\section*{Alloy scattering and the figures of merit of AlGaN}

In Al$_x$Ga$_{1-x}$N, aluminium occupies a fraction $x$ of the cation sites. The problems below derive the mobility set by this random occupation, insert it into the figures of merit of vertical and lateral power devices, and evaluate the result at 500 K.

\textbf{Conventions.} The elementary charge is $q>0$, the isotropic effective mass is $m$, and the electron energy $E$ is counted from the conduction-band edge. The volume per cation, $\Omega$, is the crystal volume divided by the number of cations. The density of states $g(E)$ is per unit volume and for one spin direction. Electrons occupy a parabolic three-dimensional band and obey Boltzmann statistics. For the lateral device this means a channel layer thick enough to keep three-dimensional states.

\subsection*{Problem 1: The disorder matrix element}

Each cation site carries one of two potentials, which differ by $U$ and extend over the volume $\Omega$. The sites are occupied independently. Find the mean square matrix element between two plane waves in a crystal of volume $V$, for wavelengths much longer than a cell.

\textbf{Solution.} Subtract the average potential, which belongs to the periodic virtual crystal. With the sign of $U$ chosen for aluminium, the remaining potential on site $j$ is
\begin{equation}
\Delta_j=\begin{cases}(1-x)\,U & \text{with probability } x,\\ -x\,U & \text{with probability } 1-x.\end{cases}
\end{equation}
Its mean is zero and its variance is
\begin{equation}
\langle\Delta_j^2\rangle=x(1-x)^2U^2+(1-x)x^2U^2=x(1-x)\,U^2 .
\end{equation}
The phase of a long wave is constant across one cell, so the matrix element for a wavevector change $\mathbf{Q}$ is
\begin{equation}
M=\frac{\Omega}{V}\sum_j \Delta_j\,e^{i\mathbf{Q}\cdot\mathbf{R}_j}.
\end{equation}
Independent sites with zero mean give no cross terms in $\langle|M|^2\rangle$. The $V/\Omega$ sites then contribute equally:
\begin{equation}
\langle|M|^2\rangle=\frac{\Omega^2}{V^2}\,\frac{V}{\Omega}\,x(1-x)U^2=\frac{U^2\,\Omega\,x(1-x)}{V}.
\label{eq:M}
\end{equation}
The result does not depend on $\mathbf{Q}$, so the scattering is isotropic. It vanishes at $x=0$ and $x=1$, where there is no disorder.

\subsection*{Problem 2: The scattering rate}

Use Fermi's golden rule to find the momentum relaxation time $\tau(E)$.

\textbf{Solution.} The number of states per volume and spin below $E$ is $k^3/(6\pi^2)$ with $\hbar k=\sqrt{2mE}$. Differentiation gives
\begin{equation}
g(E)=\frac{m^{3/2}\sqrt{E}}{\sqrt2\,\pi^2\hbar^3}.
\end{equation}
The disorder potential is static and does not act on spin. An electron therefore scatters elastically into the $V g(E)$ states per unit energy with its own spin. For isotropic scattering the momentum relaxation rate equals the total rate:
\begin{equation}
\frac1{\tau(E)}=\frac{2\pi}{\hbar}\,U^2\Omega\,x(1-x)\,g(E)
=\frac{\sqrt2\,m^{3/2}U^2\Omega\,x(1-x)}{\pi\hbar^4}\,\sqrt{E}.
\label{eq:tau}
\end{equation}
The volume $V$ has cancelled. Faster electrons scatter more often because they find more final states.

\subsection*{Problem 3: The alloy mobility}

Average $\tau(E)$ over the Boltzmann distribution and obtain the mobility at low field.

\textbf{Solution.} The Boltzmann equation in the relaxation-time approximation gives $\mu=q\langle\tau\rangle/m$ with
\begin{equation}
\langle\tau\rangle=\frac{\int_0^\infty \tau(E)\,E^{3/2}e^{-E/k_BT}\,dE}{\int_0^\infty E^{3/2}e^{-E/k_BT}\,dE}.
\end{equation}
Set $E=v\,k_BT$. Since $\tau\propto v^{-1/2}$,
\begin{equation}
\frac{\langle\tau\rangle}{\tau(k_BT)}=\frac{\int_0^\infty v\,e^{-v}dv}{\int_0^\infty v^{3/2}e^{-v}dv}=\frac{4}{3\sqrt\pi}.
\end{equation}
With (\ref{eq:tau}) at $E=k_BT$ this becomes
\begin{equation}
\mu_{\rm al}=\frac{2\sqrt{2\pi}\;q\,\hbar^4}{3\,U^2\,\Omega\,x(1-x)\,m^{5/2}\sqrt{k_BT}}\equiv\frac{A(T)}{x(1-x)}.
\label{eq:mu}
\end{equation}
The coefficient $A$ falls as $T^{-1/2}$. At fixed $T$, $m$, $U$ and $\Omega$, $\mu_{\rm al}$ is smallest at $x=1/2$.

\subsection*{Problem 4: Two figures of merit}

Let $\mathcal{E}_c$ be the critical field. Express blocking voltage squared divided by specific on-resistance, $V_B^2/R$, for (a) a vertical drift layer of thickness $W$ and (b) a lateral channel of length $L$ and sheet density $n_s$. Contact resistance is set to zero.

\textbf{Solution.} (a) Let the donor density $N$ be uniform and fully ionized, and let depletion just reach the far end of the layer at breakdown. The field falls linearly from $\mathcal{E}_c$ to zero, so
\begin{equation}
N=\frac{\varepsilon\,\mathcal{E}_c}{qW},\qquad V_B=\frac{\mathcal{E}_cW}{2},\qquad R=\frac{W}{q\mu N}=\frac{W^2}{\varepsilon\mu\,\mathcal{E}_c}.
\end{equation}
Here $\varepsilon$ is the full permittivity. Hence
\begin{equation}
\frac{V_B^2}{R}=\frac{\varepsilon\,\mu\,\mathcal{E}_c^3}{4}.
\end{equation}
(b) Let the blocking field be uniform along the channel, so that $V_B=\mathcal{E}_cL$. The resistance multiplied by the channel area is $R=L^2/(qn_s\mu)$, and
\begin{equation}
\frac{V_B^2}{R}=q\,n_s\,\mu\,\mathcal{E}_c^2 .
\end{equation}
The critical field enters with one power more in the vertical device, because there it also sets the permitted doping.

\subsection*{Problem 5: When does the alloy beat GaN?}

Let $\mathcal{E}_c\propto E_g^{\,p}$ with a prefactor independent of $x$, and let the gap be linear, $E_g(x)=E_g(0)(1+\beta x)$ with $\beta>0$. Take $\varepsilon$, $n_s$, $m$, $U$, $\Omega$ and the phonon-limited mobility $\mu_{\rm ph}$ as independent of $x$. Combine the mobilities by Matthiessen's rule. Compare each figure with its value in GaN at the same temperature.

\textbf{Solution.} Matthiessen's rule gives
\begin{equation}
\frac1\mu=\frac1{\mu_{\rm ph}}+\frac{x(1-x)}{A},\qquad
\frac{\mu(x)}{\mu(0)}=\frac{1}{1+r\,x(1-x)},\qquad r=\frac{\mu_{\rm ph}}{A}.
\end{equation}
Both figures, divided by their GaN values, have the form
\begin{equation}
\Phi_n(x)=\frac{(1+\beta x)^n}{1+r\,x(1-x)},\qquad n=\begin{cases}3p & \text{vertical},\\ 2p & \text{lateral}.\end{cases}
\label{eq:phi}
\end{equation}
The sign of $\Phi_n-1$ is that of
\begin{equation}
f(x)=(1+\beta x)^n-1-r\,x(1-x).
\end{equation}
For $n\ge1$ this function is strictly convex on $0\le x\le1$, because
\begin{equation}
f''(x)=n(n-1)\beta^2(1+\beta x)^{n-2}+2r>0 .
\end{equation}
Moreover $f(0)=0$, $f'(0)=n\beta-r$ and $f(1)>0$. Two cases follow.
\begin{itemize}
\item If $r>n\beta$, the mobility loss wins at small $x$. The figure dips below GaN and crosses back once, at a composition $x_c$ between 0 and 1.
\item If $r\le n\beta$, there is no dip, and the figure exceeds that of GaN for every $0<x\le1$.
\end{itemize}
A larger $n$ raises $f$ at every $x>0$. When both figures dip, the vertical one therefore recovers at the smaller composition.

\subsection*{Problem 6: How temperature moves the crossing}

Let $\mu_{\rm ph}\propto T^{-s}$ with $s>1/2$, and let the gaps be independent of $T$. Find the temperature above which the dip is absent.

\textbf{Solution.} Since $A\propto T^{-1/2}$,
\begin{equation}
r(T)=r(T_0)\left(\frac{T}{T_0}\right)^{1/2-s},
\label{eq:r}
\end{equation}
which falls on heating. A smaller $r$ raises $f$ at every $x$ between 0 and 1, so $x_c$ moves towards GaN. The dip is absent once $r\le n\beta$, that is, from the temperature
\begin{equation}
T_n=T_0\left[\frac{r(T_0)}{n\beta}\right]^{1/(s-1/2)}
\label{eq:Tn}
\end{equation}
upwards. Heating lowers both mobilities, but the phonon-limited one falls faster, and so the relative penalty for alloying shrinks.

\subsection*{Problem 7: AlGaN at 500 K}

Apply the chain to a model AlGaN alloy with these assumed parameters:
\begin{itemize}
\item $U=$ 1.8 eV, $\Omega=$ 0.022 nm$^3$, and $m=$ 0.2 free-electron masses;
\item gaps of 3.4 eV at $x=0$ and 6.0 eV at $x=1$, with $p=$ 2;
\item $\mu_{\rm ph}=$ 1200 cm$^2$/(V\,s) at $T_0=$ 300 K, with $s=$ 2.5.
\end{itemize}
Does phonon scattering mask the alloy term at 500 K, and which compositions improve on GaN?

\textbf{Solution.} \emph{Mobility.} At $x=$ 0.5 and 500 K, equation (\ref{eq:mu}) gives $\mu_{\rm al}=$ 615 cm$^2$/(V\,s), while $\mu_{\rm ph}=$ 335 cm$^2$/(V\,s). Together they give $\mu=$ 217 cm$^2$/(V\,s).

The ratio of the alloy term to the phonon term in $1/\mu$ is $r\,x(1-x)$, which is at most $r/4$. At 500 K this bound is 0.544, so the phonon term is the larger one at every composition. At 300 K the ratio reaches 1.51 at $x=1/2$, and there the alloy term is the larger one. Masking in this sense does not remove the alloy term: at 500 K and $x=$ 0.5 the mobility is still 0.648 of its GaN value.

\emph{Dip criterion.} The gap slope is $\beta=$ 0.765. The thresholds for $r$ are therefore $3p\beta=$ 4.59 for the vertical figure and $2p\beta=$ 3.06 for the lateral figure. Equation (\ref{eq:r}) and the root of $f$ give the crossings:

\begin{center}
\begin{tabular}{cccc}
$T$ (K) & $r$ & $x_c$, vertical & $x_c$, lateral\\
\hline
300 & 6.05 & 0.0929 & 0.295\\
400 & 3.40 & no dip & 0.0489\\
500 & 2.18 & no dip & no dip
\end{tabular}
\end{center}

By (\ref{eq:Tn}) the dip vanishes at 344 K for the vertical figure and at 422 K for the lateral one. Both temperatures lie below 500 K.

\emph{Figures of merit.} At 500 K and $x=$ 0.5, equation (\ref{eq:phi}) gives 4.52 times the GaN value for the vertical figure and 2.36 times for the lateral figure. At low aluminium content, heating can reverse the comparison with GaN. At $x=$ 0.15 the lateral figure is 0.872 of the GaN value at 300 K, but 1.21 of it at 500 K.

The shift of the crossing towards GaN on heating, derived in Problem 6, is shown for the lateral figure by plotting $\Phi_{2p}(x)$ at 300 K, 400 K and 500 K, with $p=$ 2 and the other model parameters fixed at the values listed above. At 300 K the curve dips clearly below the GaN value and recovers at $x=$ 0.295, whereas at 400 K the dip is barely visible and ends at $x=$ 0.0489. At 500 K the curve rises from $x=0$ without a dip.

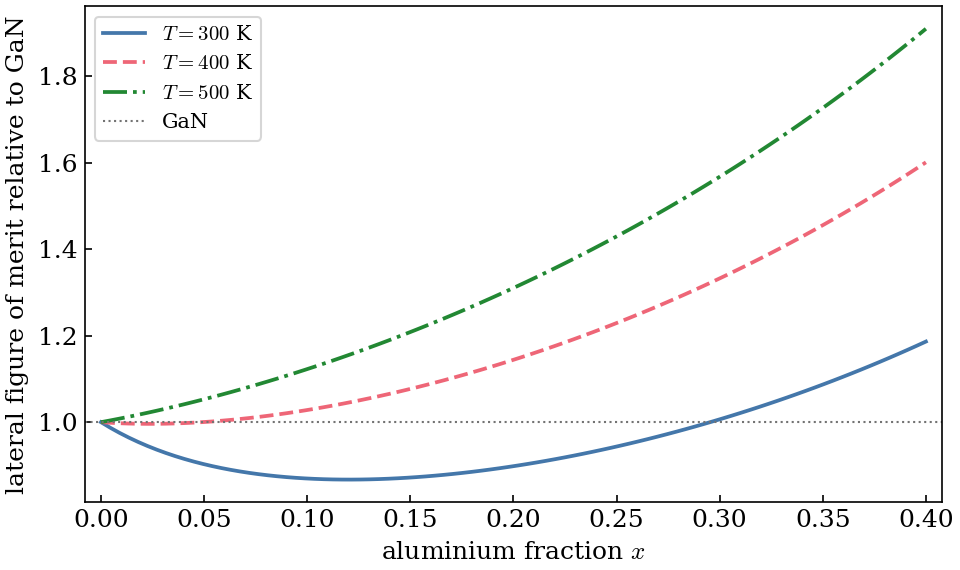

\textbf{Answer.} In this model the phonon term exceeds the alloy term at 500 K for every composition, and any admixture of aluminium raises both figures above those of GaN at that temperature. At 300 K the same alloy must first pass the crossing composition of the table.